# Confinement in 2+1 dimensional compact U(1) gauge theory, derived twice

## Statement and conventions

I set $\hbar=1$ and the photon speed to 1. The gauge field $a_\mu$ lives in 2+1 dimensions, continued to Euclidean time, with weight $e^{-S}$ and

$$S=\int d^3x\,\frac{b^2}{2e^2},\qquad b_\mu=\epsilon_{\mu\nu\lambda}\partial_\nu a_\lambda .$$

A spinon has unit charge: its worldline $C$ contributes $\exp(i\oint_C a)$. Compactness means that a flux of $2\pi$ through a lattice plaquette is equivalent to no flux. A monopole of charge $q$ is a spacetime point with $\nabla\cdot b=2\pi q\,\delta^3(x)$. The coupling $e^2$ is an inverse length, and the monopole fugacity $\zeta$ is an inverse length cubed.

What I want to show, to leading order in weak coupling, is

$$\mathcal L=\frac{e^2}{8\pi^2}(\nabla\sigma)^2-2\zeta\cos\sigma,\qquad m^2=\frac{8\pi^2\zeta}{e^2},$$

together with an area law $W(C)\sim e^{-\tau A}$ for static unit charges, where

$$\tau=\frac{2e^2m}{\pi^2}=\frac{4\sqrt2}{\pi}\,e\sqrt\zeta .$$

I abbreviate $K=e^2/4\pi^2$, so that $m^2=2\zeta/K$ and $\tau=8Km$.

## Route 1: the monopole gas

### Separating photons from monopoles

I start on a cubic spacetime lattice of spacing $\ell$, with link angles $\theta$ and plaquette fluxes $\Theta_P$. The Villain form of the weight is

$$Z=\int_{-\pi}^{\pi}\!\prod d\theta\sum_{\{n_P\}}\exp\Big[-\frac{1}{2g}\sum_P(\Theta_P-2\pi n_P)^2\Big],\qquad g=e^2\ell .$$

The factor $1/2g$ follows from $b=\Theta/\ell^2$ and a cell volume $\ell^3$.

The lattice divergence of $\Theta_P-2\pi n_P$ on a cube is $2\pi q$, with $q$ an integer. Integer fields $n_P$ with the same $q$ differ by an integer curl (I use boundary conditions without extra global flux sectors). Summing over these curls extends the link angles to the whole real line. The flux then splits into a curl, which is the photon, and a gradient $-\nabla\varphi$ with $-\Delta\varphi=2\pi q$. The two parts are orthogonal, so their actions add:

$$Z=Z_{\rm ph}\sum_{\{q\}}\exp\Big[-\frac{2\pi^2}{g}\sum_{x,y}q_x\,v(x-y)\,q_y\Big],\qquad -\Delta v=\delta .$$

The diagonal term is the action of one monopole,

$$S_0=\frac{2\pi^2v(0)}{g},\qquad \zeta=\ell^{-3}e^{-S_0}.$$

Watson's integral gives

$$v(0)=\frac{\sqrt6}{192\pi^3}\,\Gamma(\tfrac1{24})\Gamma(\tfrac5{24})\Gamma(\tfrac7{24})\Gamma(\tfrac{11}{24}),$$

which equals 0.2527. At distance $r\gg\ell$, $v\to\ell/4\pi r$, and a pair has the interaction action $\pi q_1q_2/(e^2r)$.

At small $g$ I keep charges $\pm1$. A charge of 2 has self-action $4S_0$. A bound pair on neighbouring sites has action $4\pi^2[v(0)-v(1)]/g$. The lattice equation at the origin gives $v(0)-v(1)=1/6$, so the pair's action is $2\pi^2/3g$. This exceeds $S_0$ because $v(0)<1/3$. Both objects are therefore exponentially rarer than single monopoles as $g\to0$.

### Introducing the dual field

For a Gaussian field with action $\int\frac K2(\nabla\sigma)^2$, the propagator is $1/(4\pi Kr)$. Hence

$$\Big\langle e^{i\sum_jq_j\sigma(x_j)}\Big\rangle=\exp\Big[-\sum_{i<j}\frac{q_iq_j}{4\pi K r_{ij}}\Big]\times(\text{self-terms}).$$

Matching $1/(4\pi K)$ to $\pi/e^2$ fixes $K=e^2/4\pi^2$. The self-terms are already contained in $\zeta$, so I remove them by normal ordering the exponentials. With $N_\pm$ monopoles of each sign,

$$\sum_{N_+,N_-}\frac{\zeta^{N_++N_-}}{N_+!\,N_-!}\Big(\int e^{i\sigma}\Big)^{N_+}\Big(\int e^{-i\sigma}\Big)^{N_-}=\exp\Big(2\zeta\int\cos\sigma\Big).$$

This yields the stated $\mathcal L$. Expanding about $\sigma=0$ gives $\frac K2(\nabla\sigma)^2+\zeta\sigma^2$, hence $m^2=2\zeta/K=8\pi^2\zeta/e^2$.

Two checks control this expansion. Reordering the cosine with respect to the massive propagator multiplies $\zeta$ by $e^{\delta}$, where

$$\delta=\frac1{2K}\int\frac{d^3k}{(2\pi)^3}\Big[\frac1{k^2}-\frac1{k^2+m^2}\Big]=\frac{m}{8\pi K}=\frac{\pi m}{2e^2}.$$

Second, measuring length in units of $1/m$ turns the action into

$$S=\frac Km\int d^3y\,\Big[\tfrac12(\nabla\sigma)^2-\cos\sigma\Big],$$

so $m/K$ plays the part of Planck's constant. From the lattice fugacity, $m/K\propto g^{-3/2}e^{-S_0/2}$, which tends to zero as $g\to0$. The saddle point is therefore the leading term at weak coupling.

### Evaluating the Wilson loop

Let $S_C$ be a flat surface bounded by $C$. A unit monopole at $x$ sends a flux $\eta(x)=\Omega(x)/2$ through it, where $\Omega$ is the signed solid angle of $C$ seen from $x$. The function $\eta$ is harmonic off the surface and jumps by $2\pi$ across it. The loop inserts $e^{iq\eta}$ for each monopole, which changes $\cos\sigma$ to $\cos(\sigma+\eta)$.

I define $\chi=\sigma+\eta$. Since $\sigma$ is continuous, $\chi$ jumps by $2\pi$ as well. Off the surface the gradient action is

$$\frac K2\int(\nabla\chi-\nabla\eta)^2 .$$

Integration by parts gives $\int\nabla\chi\cdot\nabla\eta=\int(\nabla\eta)^2$, because $\eta$ is harmonic and both fields have the same jump. The monopole part thus costs

$$\int\Big[\frac K2(\nabla\chi)^2+2\zeta(1-\cos\chi)\Big]-\frac K2\int(\nabla\eta)^2 .$$

The photon part of $-\ln W$ is

$$\frac{e^2}{2}\oint\!\oint\frac{dx\cdot dx'}{4\pi|x-x'|}=\frac K2\int(\nabla\eta)^2,$$

since $\nabla\eta/2\pi$ is, up to sign, the Biot–Savart field of a unit current in $C$. The line divergence is cut off at $\ell$. The two $\eta$ terms cancel, leaving

$$-\ln W=\min_\chi\int\Big[\frac K2(\nabla\chi)^2+2\zeta(1-\cos\chi)\Big],\qquad \chi\text{ jumps by }2\pi\text{ on }S_C .$$

For a loop much larger than $1/m$, the interior problem depends on the normal coordinate $z$. The equation is $\chi''=m^2\sin\chi$, with $\chi(0^\pm)=\pm\pi$ and $\chi\to0$ far away. For $z>0$ its solution is

$$\chi=4\arctan e^{-mz},\qquad \chi'=-2m\,\mathrm{sech}(mz),$$

continued as an odd function. Gradient and potential terms are equal, so

$$\tau=\int_{-\infty}^{\infty}dz\,4Km^2\,\mathrm{sech}^2(mz)=8Km=\frac{2e^2m}{\pi^2}.$$

The rim of the sheet contributes in proportion to the loop length. What remains at large size is the area law.

This calculation covers weak coupling, however small $g>0$ is chosen. For the same Villain action on the simple cubic lattice, the Göpfert–Mack theorem extends a positive tension to every value of the coupling.

## Route 2: integer electric flux in the Hamiltonian

### Turning compactness into integer heights

Now time is continuous and space is a square lattice of spacing $\ell$. Each link has an angle $\theta$ and a conjugate electric flux $E$, with $[\theta,E]=i$. Because $\theta$ is an angle, $E$ is an integer. I use

$$H=\frac{e^2}{2}\sum_{\rm links}E^2+\frac1{e^2\ell^2}\sum_P(1-\cos\Theta_P).$$

Without charges, Gauss's law $\nabla\cdot E=0$ is solved by integer heights $h_P$ on the plaquettes:

$$E_i=\epsilon_{ij}\Delta_jh .$$

In the continuum, with $B=\Theta/\ell^2$ and $E_i=\epsilon_{ij}\partial_jh$, the link commutator becomes

$$[B(x),h(y)]=i\delta^2(x-y).$$

If $h$ were an arbitrary real field, this would be free electrodynamics. What I need is the effect of its integrality on a smooth, coarse-grained height.

### Finding the periodic potential

I isolate one plaquette and replace the heights of its four neighbours by a common real mean $\bar h$:

$$H_{\rm cell}=2e^2(h-\bar h)^2+\frac1{e^2\ell^2}(1-\cos\Theta),\qquad h\in\mathbb Z .$$

A phase transformation removes $\bar h$ from the kinetic term and puts it into the boundary condition: the wavefunction acquires a phase $2\pi\bar h$, up to orientation, when $\Theta$ advances by $2\pi$. This is a Bloch problem in a cosine potential with quasimomentum $\bar h$. At small $g$, tunnelling between adjacent wells gives the lowest band

$$\varepsilon(\bar h)=\varepsilon_0-2t\cos(2\pi\bar h).$$

The sign is $t>0$: replacing a twisted wavefunction by its modulus gives a periodic trial state with no greater energy, so $\bar h=0$ is a minimum.

A tunnelling event is a slip of flux by $2\pi$. I write its amplitude per area as $\zeta=t/\ell^2$ for the cell, and keep $\zeta$ as the corresponding parameter when the neighbours fluctuate. With $\sigma=2\pi h$, the long-wavelength Hamiltonian is

$$H=\int d^2x\Big[\frac{B^2}{2e^2}+\frac{e^2}{8\pi^2}(\nabla\sigma)^2-2\zeta\cos\sigma\Big],\qquad [B(x),\sigma(y)]=2\pi i\,\delta^2(x-y).$$

The commutator confirms the meaning of the cosine:

$$e^{i\sigma(y)}B(x)e^{-i\sigma(y)}=B(x)+2\pi\delta^2(x-y).$$

Expanding $e^{-TH}$ to first order in a slip gives a weight $\zeta\,d^2x\,d\tau_E$, with $\tau_E$ the Euclidean time. This identifies the parameter with the fugacity of Route 1. The cell's numerical value of $t$ is not used for that identification.

### Reading off the photon gap

The Heisenberg equations are, in the classical leading order,

$$\partial_t\sigma=-\frac{2\pi}{e^2}B,\qquad \partial_tB=2\pi\Big[-\frac{e^2}{4\pi^2}\nabla^2\sigma+2\zeta\sin\sigma\Big].$$

Eliminating $B$ gives

$$\partial_t^2\sigma=\nabla^2\sigma-\frac{8\pi^2\zeta}{e^2}\sin\sigma .$$

Small oscillations have $\omega^2=k^2+m^2$, with the required $m^2$. Eliminating $B$ from the phase-space action and continuing to Euclidean time reproduces the dual Lagrangian, including the coefficient $e^2/8\pi^2$ of $(\partial_{\tau_E}\sigma)^2$.

### Finding the energy of an electric string

I place static charges $+1$ and $-1$ a distance $R$ apart. Gauss's law requires unit electric flux through a line that separates them. Since this flux is the change of $h$ along the line, $\sigma$ changes by $2\pi$.

For $R\gg1/m$, take $y$ perpendicular to the axis joining the charges. With $B=0$, the energy per length above the vacuum is

$$\int dy\Big[\frac K2\sigma'^2+Km^2(1-\cos\sigma)\Big]
=\int dy\,\frac K2\Big(\sigma'-2m\sin\frac\sigma2\Big)^2+2Km\int_0^{2\pi}d\sigma\,\sin\frac\sigma2 .$$

The first term is nonnegative and the second equals $8Km$. The bound is reached when $\sigma'=2m\sin(\sigma/2)$, so

$$\sigma=4\arctan e^{my},\qquad |E(y)|=\frac m\pi\,\mathrm{sech}(my),\qquad \tau=8Km=\frac{2e^2m}{\pi^2}.$$

The profile integrates to one unit of flux. The static energy grows as $V(R)\simeq\tau R$, and a rectangular Wilson loop of duration $T$ has $W\sim e^{-V(R)T}$. This is the area law again, now obtained as an energy.

For $\ell\ll R\ll1/m$, the gradient energy governs the region between the charges. The two-dimensional Coulomb force is $e^2/2\pi R$. Setting it equal to $\tau$ gives

$$R_*=\frac{\pi}{4m}.$$

The crossover from the logarithmic to the linear potential thus occurs at a length of order $1/m$.

### Allowing the spinons a finite gap

If creating one spinon costs a finite gap $\Delta$, a string can lower its energy by creating a pair once $\tau R>2\Delta$. The products are neutral pairs, so an isolated spinon is still not released. The area law then applies to lengths below $2\Delta/\tau$. This range exceeds $1/m$ if $\Delta>e^2/\pi^2$. Without dynamical spinons ($\Delta\to\infty$), the area law has no such upper length.

## Numbers for a model lattice

I evaluate the formulas at two assumed couplings, $g=$ 0.3 and $g=$ 0.2. Lengths are in units of $\ell$.

| Quantity | First model | Second model |
|---|---:|---:|
| $g=e^2\ell$ | 0.3 | 0.2 |
| $S_0$ | 16.6 | 24.9 |
| $\zeta\ell^3$ | 6.00 × 10⁻⁸ | 1.47 × 10⁻¹¹ |
| $1/(m\ell)$ | 252 | 1.31 × 10⁴ |
| $\tau\ell^2$ | 2.42 × 10⁻⁴ | 3.09 × 10⁻⁶ |
| $\delta=\pi m/2e^2$ | 0.0208 | 5.98 × 10⁻⁴ |
| $m/K$ | 0.523 | 0.0150 |

Reducing the coupling from the first value to the second lengthens $1/m$ by a factor of 52.2. The exponential in $\zeta$ makes the confinement length long without making it infinite. These are leading-order values of the model.

The confinement length $1/m$ climbs ever more steeply as $g$ falls and pulls far ahead of $1/K$, which grows only as $1/g$. Both lengths are plotted in units of $\ell$ against the coupling, with $\zeta$ following the lattice formula at each $g$. The curves cross where $m/K=1$; the saddle point is justified well to the left of this crossing, where $m/K\ll1$.

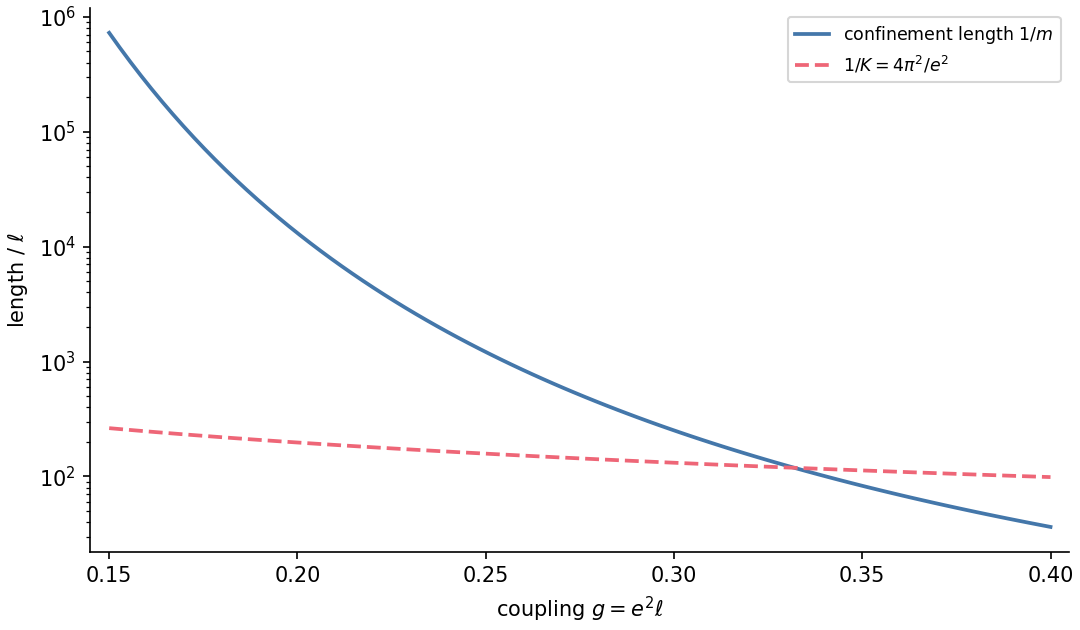

## The contrast in 3+1 dimensions

For the contrast I model a quantum spin ice of the Ce$_2$Zr$_2$O$_7$ kind by compact U(1) gauge theory on a four-dimensional hypercubic spacetime lattice. No property of the compound enters. I use lattice units, in which $e^2$ is dimensionless.

The flux defect is now a monopole particle. Its worldline is closed because its integer current is conserved. The dual of $\sigma$ is a gauge field $A_\mu$, and a worldline contributes $e^{i\oint A}$. By Stokes' theorem this phase depends on the dual field strength $f$. A smallest loop of weight $w$, in either orientation, adds $-2w\cos f_P$ on its plaquette. To quadratic order,

$$\sum_P\Big[\frac{e^2}{8\pi^2}f_P^2-2w\cos f_P\Big]
\to\text{constant}+\frac{e^2+8\pi^2w}{8\pi^2}\sum_Pf_P^2 .$$

The coupling shifts to $e_{\rm eff}^2=e^2+8\pi^2w$, but no $A^2$ term appears. The photon stays massless.

Longer loops also enter through $f$. There are $8\cdot7^{L-1}$ nonbacktracking paths of $L$ steps from a given point. If a loop has weight at most $e^{-sL}$ with $s>\ln7$, the sum over lengths converges, even with the factor $L^4$ that bounds the squared loop area. The loops then renormalise the Maxwell term at long wavelength.

Static spinons have the potential $-e_{\rm eff}^2/4\pi R$ plus a constant. Separating them costs a finite energy: they are deconfined in this dilute-loop regime. A point monopole event can give the 2+1 dimensional photon a mass; a small closed worldline cannot do so in 3+1 dimensions.

## What each route assumes

**Route 1** assumes:

- a Villain action with positive monopole weights, hence no Berry phases that cancel the single-monopole term;
- zero temperature and infinite spacetime volume;
- small $g$, so that single monopoles dominate the defects and $m/K\ll1$ justifies the saddle point;
- static test charges and loops much larger than $1/m$.

The extension of the area law to all couplings rests on the Göpfert–Mack theorem, with its Villain action and simple cubic lattice.

**Route 2** assumes:

- integer electric flux, no background charge and no phases attached to flux slips;
- slips that remain local and dilute when the single cell is embedded in the lattice, so that the first harmonic $\cos2\pi h$ represents them;
- smooth fields on the scale $\ell$ and $m/K\ll1$, so that the classical string gives the leading energy;
- static charges at $R\gg1/m$ for the linear potential.

The first route obtains the cosine by summing point defects in spacetime, and the area law from a Wilson loop. The second obtains the cosine from the integrality of electric flux, and the tension from an energy bound. They share the weak-coupling regime and the definition of $\zeta$ as the weight of one slip per spacetime volume.